## Appendix A. Incomplete ionisation of Mg and the suppression of nitrogen vacancies by hydrogen

Hydrogen dissolved as H$^+$ in a Mg-doped nitride takes over part of the charge balance from the holes, and the lower hole density lowers the density of charged nitrogen vacancies. The simplest form of this result counts every Mg atom as an ionised acceptor. Here that assumption is dropped, and the correction to the suppression factor is derived and then evaluated for a model of Al$_{0.3}$Ga$_{0.7}$N:Mg growing at 1350 K in a mixed carrier gas.

### A.1 Premises and the uncorrected result

The layer is uniform, electrically neutral and in equilibrium with the gas at the growth temperature $T$, to which all densities refer. Defects are dilute and holes obey Boltzmann statistics. The model contains holes of density $p$, substitutional Mg of fixed total density $N_A$, interstitial H$^+$, and triply charged nitrogen vacancies of density $V$. It contains no conduction electrons, no other donors, no other charge states of hydrogen or of the vacancy, and no bound complexes such as Mg–H.

The two donors form by the reactions

$$\tfrac12\,\mathrm{H_2(g)}+h^+\rightleftharpoons \mathrm{H^+},\qquad \mathrm{N_N}+3h^+\rightleftharpoons \mathrm{V_N^{3+}}+\mathrm{N(reservoir)},$$

for which the law of mass action gives

$$[\mathrm{H^+}]=K\sqrt{p_{\mathrm{H_2}}}\;p,\qquad V=Ap^3. \tag{A1}$$

Here $p_{\mathrm{H_2}}$ is the hydrogen partial pressure divided by a standard pressure of 100 kPa, so that $K$ is a pure number. The coefficient $A$ is inversely proportional to the nitrogen activity of the reservoir. This activity is held fixed when $p_{\mathrm{H_2}}$ changes, so $A$ is the same with and without hydrogen. With the abbreviation $b=1+K\sqrt{p_{\mathrm{H_2}}}$, neutrality reads

$$bp+3Ap^3=[\mathrm{Mg^-}]. \tag{A2}$$

The suppression factor $S=V(b)/V(1)$ compares a layer with hydrogen, $b>1$, to a hydrogen-free layer, $b=1$, at the same $T$, $N_A$ and $A$.

Let a subscript 0 mark quantities calculated for complete ionisation, $[\mathrm{Mg^-}]=N_A$. Then

$$bp_0+3Ap_0^3=N_A. \tag{A3}$$

Define the degree of compensation $c=V_0/(N_A/3)$, the share of the acceptor charge that vacancies balance. Equation (A3) gives $bp_0=(1-c)N_A$, and insertion of this into $V_0=Ap_0^3$ gives

$$\frac{c}{(1-c)^3}=\frac{a}{b^3},\qquad a=3AN_A^2. \tag{A4}$$

The left side rises monotonically from zero to infinity on $0<c<1$. There is therefore one solution, which rises with $a$ and falls with $b$. Writing $c_1$ and $c_b$ for its values without and with hydrogen, we have

$$S_0=\frac{c_b}{c_1}=\frac{1}{b^3}\left(\frac{1-c_b}{1-c_1}\right)^3. \tag{A5}$$

In weak compensation, $a\ll1$, both values of $c$ are small and $S_0\to[1+K\sqrt{p_{\mathrm{H_2}}}]^{-3}$. In strong compensation, $a\gg b^3$, both approach one and $S_0\to1$.

### A.2 Where complete ionisation enters

The mass-action laws (A1) do not involve Mg. The assumption enters at a single step, the replacement of the right side of (A2) by the constant $N_A$.

To undo this step, measure energies upward from the valence-band edge. Let the acceptor level lie at $E_A$, let $g$ be the degeneracy of the neutral acceptor relative to the ionised one, and let $E_F$ be the Fermi level. For a parabolic valence band with density-of-states mass $m_h$,

$$p=N_v\,e^{-E_F/k_BT},\qquad N_v=2\left(\frac{m_hk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The ratio of neutral to ionised acceptors is $g\,e^{(E_A-E_F)/k_BT}$. Elimination of $E_F$ turns this ratio into $p/Q$, with

$$Q=\frac{N_v}{g}\,e^{-E_A/k_BT}. \tag{A6}$$

The neutrality condition becomes

$$bp+3Ap^3=\frac{N_A}{1+p/Q}. \tag{A7}$$

Its left side rises with $p$ from zero and its right side falls, so it has one positive root. Complete ionisation is the limit $\eta=N_A/Q\to0$. At finite $\eta$ the negative charge responds to the hydrogen: when hydrogen lowers $p$, more acceptors ionise and replace some of the lost holes.

Two properties of the uncorrected result survive at any $\eta$. Let $\theta=p/(p+Q)$ be the neutral fraction of the Mg, and let $\gamma=3Ap^3/[\mathrm{Mg^-}]$. Logarithmic differentiation of (A7) gives

$$\frac{d\ln V}{d\ln b}=-\frac{3(1-\gamma)}{1+2\gamma+\theta}. \tag{A8}$$

Since $0<\gamma<1$ and $\theta>0$, this slope lies between $-3$ and $0$. Integration from $1$ to $b$ shows that $b^{-3}<S<1$: hydrogen still suppresses the vacancies, and the inverse cube is a lower bound on $S$.

The second property is the limit of strong compensation. Equation (A7) implies $Ap^3<N_A/3$. As $A\to\infty$ at fixed $b$, $N_A$ and $Q$, both $bp$ and $p/Q$ therefore vanish. Then $V\to N_A/3$ with or without hydrogen, and $S\to1$.

### A.3 The first correction

Write $p=p_0e^{w}$, so that $V=V_0e^{3w}$, and introduce

$$\varepsilon=\frac{p_0}{Q}=\eta\,\frac{1-c}{b}.$$

The two terms on the left of (A7), divided by $N_A$, are $(1-c)e^w$ and $ce^{3w}$. Taking logarithms puts (A7) in the form

$$G(w)\equiv\ln\!\left[(1-c)e^{w}+ce^{3w}\right]+\ln\!\left(1+\varepsilon e^{w}\right)=0. \tag{A9}$$

For $\varepsilon=0$ the root is $w=0$. To first order in $w$ and $\varepsilon$, the first logarithm is $(1+2c)w$ and the second is $\varepsilon$. Hence

$$\ln\frac{V}{V_0}=3w=-\frac{3\varepsilon}{1+2c}+O(\varepsilon^2). \tag{A10}$$

The numerator is the fraction of acceptor charge lost to neutral Mg, multiplied by the exponent in $V=Ap^3$. The denominator is the logarithmic derivative of the total positive charge with respect to $p$: a share $1-c$ of that charge varies as $p$ and a share $c$ as $p^3$.

Incomplete ionisation thus lowers the vacancy density in both layers. The suppression factor changes by the difference of the two shifts. With $\Delta=\ln(S/S_0)$, and with $\varepsilon_1$ and $\varepsilon_b$ the values without and with hydrogen, the first correction is

$$\Delta^{(1)}=3\left[\frac{\varepsilon_1}{1+2c_1}-\frac{\varepsilon_b}{1+2c_b}\right], \tag{A11}$$

and the remainder is of order $\eta^2$. In weak compensation $\varepsilon_1\to\eta$ and $\varepsilon_b\to\eta/b$, so that

$$S=\frac{1}{b^3}\left[1+3\eta\left(1-\frac1b\right)+O(\eta^2)\right]. \tag{A12}$$

In this limit the inverse-cube law overstates the suppression. The hydrogen-free layer has more holes and hence more neutral Mg, and its vacancy density is lowered by the larger factor.

### A.4 Sign of the correction

Hydrogen lowers both $\varepsilon$ and $c$, and these changes act in opposite directions in (A10). To compare them, put $s=p_0(b)/p_0(1)=S_0^{1/3}$, which lies between zero and one. Then $\varepsilon_b=s\varepsilon_1$ and $c_b=s^3c_1$, and (A11) factorises:

$$\Delta^{(1)}=\frac{3\varepsilon_1(1-s)\,\left[1-2c_1s(1+s)\right]}{(1+2c_1)(1+2s^3c_1)}. \tag{A13}$$

The square bracket fixes the sign. It tends to $1$ in weak compensation and to $-3$ in strong compensation, and it vanishes at $c_1=1/[2s(1+s)]$. Equation (A5) supplies a second relation, $bs(1-c_1)=1-s^3c_1$. Elimination of $c_1$ between the two leaves

$$(2b+1)s^2+2(b-1)s-(b+2)=0.$$

This quadratic has one positive root, so the first correction changes sign once. The change occurs at

$$s_\times=\frac{1-b+\sqrt{3(b^2+b+1)}}{2b+1},\qquad c_\times=\frac{1}{2s_\times(1+s_\times)},\qquad A_\times=\frac{c_\times}{3N_A^2(1-c_\times)^3}, \tag{A14}$$

where the last expression follows from (A4) for the hydrogen-free layer. To first order, incomplete ionisation weakens the suppression for $A<A_\times$ and strengthens it for $A>A_\times$. The zero $A_\times$ of the first-order term $\Delta^{(1)}$ does not depend on $Q$.

### A.5 Finite values of the expansion parameter

For $A\to0$, equation (A7) is a quadratic with the root $p/p_0=2/(1+\sqrt{1+4\varepsilon})$, where $\varepsilon=\eta/b$. The weak-compensation result at any $\eta$ is therefore

$$S_{\mathrm{weak}}=\left[\frac{1+\sqrt{1+4\eta}}{b+\sqrt{b^2+4b\eta}}\right]^3. \tag{A15}$$

Its expansion reproduces (A12). For $\eta\gg b$, when most of the Mg is neutral in both layers, it tends to $b^{-3/2}$, so the exponent is halved.

The square root has a branch point at $\varepsilon=-1/4$. In weak compensation the power series in $\varepsilon$ consequently has the radius of convergence $1/4$. A form of the correction that remains usable for larger $\varepsilon$ follows from linearising (A9) in $w$ without expanding in $\varepsilon$. Since $G(0)=\ln(1+\varepsilon)$ and $G'(0)=1+2c+\varepsilon/(1+\varepsilon)$, the tangent at $w=0$ vanishes at

$$w_t=-\frac{\ln(1+\varepsilon)}{1+2c+\varepsilon/(1+\varepsilon)}. \tag{A16}$$

This agrees with (A10) to first order. It is also a bound, because $G$ is increasing and

$$G''(w)=\frac{4c(1-c)e^{4w}}{\left[(1-c)e^w+ce^{3w}\right]^2}+\frac{\varepsilon e^w}{(1+\varepsilon e^w)^2}>0.$$

A convex function lies above its tangent, so $G(w_t)>0$ and the root lies below $w_t$. Hence $V<V_0e^{3w_t}$ in each layer. The corresponding estimate of $\Delta$ is $\Delta_t=3[w_t(b)-w_t(1)]$.

### A.6 Size of the correction in a model of Al$_{0.3}$Ga$_{0.7}$N:Mg

Take $T=$ 1350 K, a Mg density of 1.0 × 10¹⁹ cm$^{-3}$, a total pressure of 10 kPa and a hydrogen mole fraction of 0.4 in the gas. The alloy is represented by assumed parameters, understood as values at the growth temperature: $E_A=$ 0.3 eV, $g=$ 4, $m_h/m_e=$ 2 with $m_e$ the free-electron mass, $K=$ 10, and $A=$ 1.0 × 10⁻³⁹ cm$^6$. All results below belong to this model.

These inputs give $b=$ 3, $a=$ 0.300 and $N_v=$ 6.78 × 10²⁰ cm$^{-3}$. Because $p<N_A$, the ratio $p/N_v$ stays below 0.015, in keeping with the premise of Boltzmann statistics. Equation (A6) gives $Q=$ 1.29 × 10¹⁹ cm$^{-3}$ and thus $\eta=$ 0.778. The Mg density is comparable to $Q$ even at the growth temperature. The first table sets the two approximations against the numerical root of (A7).

| Quantity | Without hydrogen | With hydrogen |
|---|---|---|
| $c$ | 0.171 | 0.0108 |
| $\varepsilon$ | 0.645 | 0.257 |
| $V_0$ (cm$^{-3}$) | 5.70 × 10¹⁷ | 3.59 × 10¹⁶ |
| $\ln(V/V_0)$, first order (A10) | -1.442 | -0.754 |
| $\ln(V/V_0)$, tangent (A16) | -0.861 | -0.559 |
| $\ln(V/V_0)$, numerical root | -0.920 | -0.568 |
| $V$ (cm$^{-3}$), numerical root | 2.27 × 10¹⁷ | 2.03 × 10¹⁶ |
| Neutral fraction $\theta$, numerical root | 0.322 | 0.175 |

Complete ionisation predicts $S_0=$ 0.0629, whereas (A7) gives $S=$ 0.0895, so that $\Delta=$ 0.353. The first correction, $\Delta^{(1)}=$ 0.689, has the right sign but is about twice as large at this $\eta$. The tangent form gives $\Delta_t=$ 0.302, within a fifth of the numerical value.

The second table repeats the calculation for a range of assumed values of $A$, with the other parameters unchanged.

| $A$ (cm$^6$) | $c_1$ | $S_0$ | $S$ | $\Delta^{(1)}$ | $\Delta_t$ | $\Delta$ |
|---|---|---|---|---|---|---|
| 1.0 × 10⁻⁴⁰ | 0.0276 | 0.0401 | 0.0738 | 1.376 | 0.565 | 0.609 |
| 1.0 × 10⁻³⁹ | 0.171 | 0.0629 | 0.0895 | 0.689 | 0.302 | 0.353 |
| 1.0 × 10⁻³⁸ | 0.463 | 0.184 | 0.186 | 0.042 | 0.002 | 0.011 |
| 1.0 × 10⁻³⁷ | 0.713 | 0.465 | 0.449 | -0.036 | -0.033 | -0.036 |

Equation (A14) places the first-order crossing at $c_\times=$ 0.513, or $A_\times=$ 1.48 × 10⁻³⁸ cm$^6$. This lies between the last two rows, where the numerical $\Delta$ also changes sign. The small correction in the third row is the result of a cancellation: incomplete ionisation multiplies the vacancy density by 0.611 without hydrogen and by 0.618 with it.

The correction $\Delta=\ln(S/S_0)$ is plotted against $A$ together with its two approximations, at fixed $b=$ 3 and $\eta=$ 0.778. The numerical curve falls from the weak-compensation limit 0.663 that follows from (A15), changes sign close to $A_\times$, and passes through a shallow minimum before it returns towards zero. The tangent form follows it over the whole range, whereas the first-order term is more than twice too large in weak compensation.

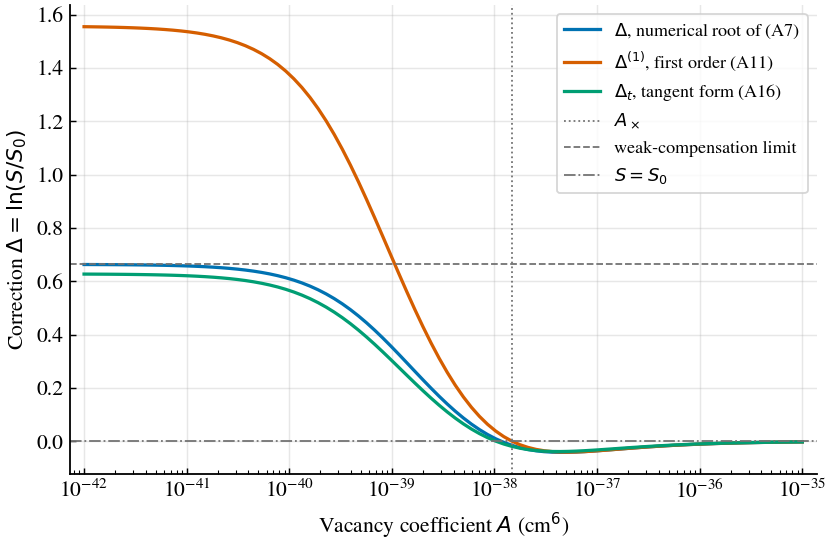

At the weakly compensated end, $A\to0$, equation (A15) gives $S_{\mathrm{weak}}=$ 0.0719 in place of $b^{-3}=$ 0.0370, so the inverse-cube law overstates the suppression by a factor of 1.94. For the value of $A$ used in the first table, hydrogen divides the vacancy density by 11.2, where complete ionisation predicts 15.9.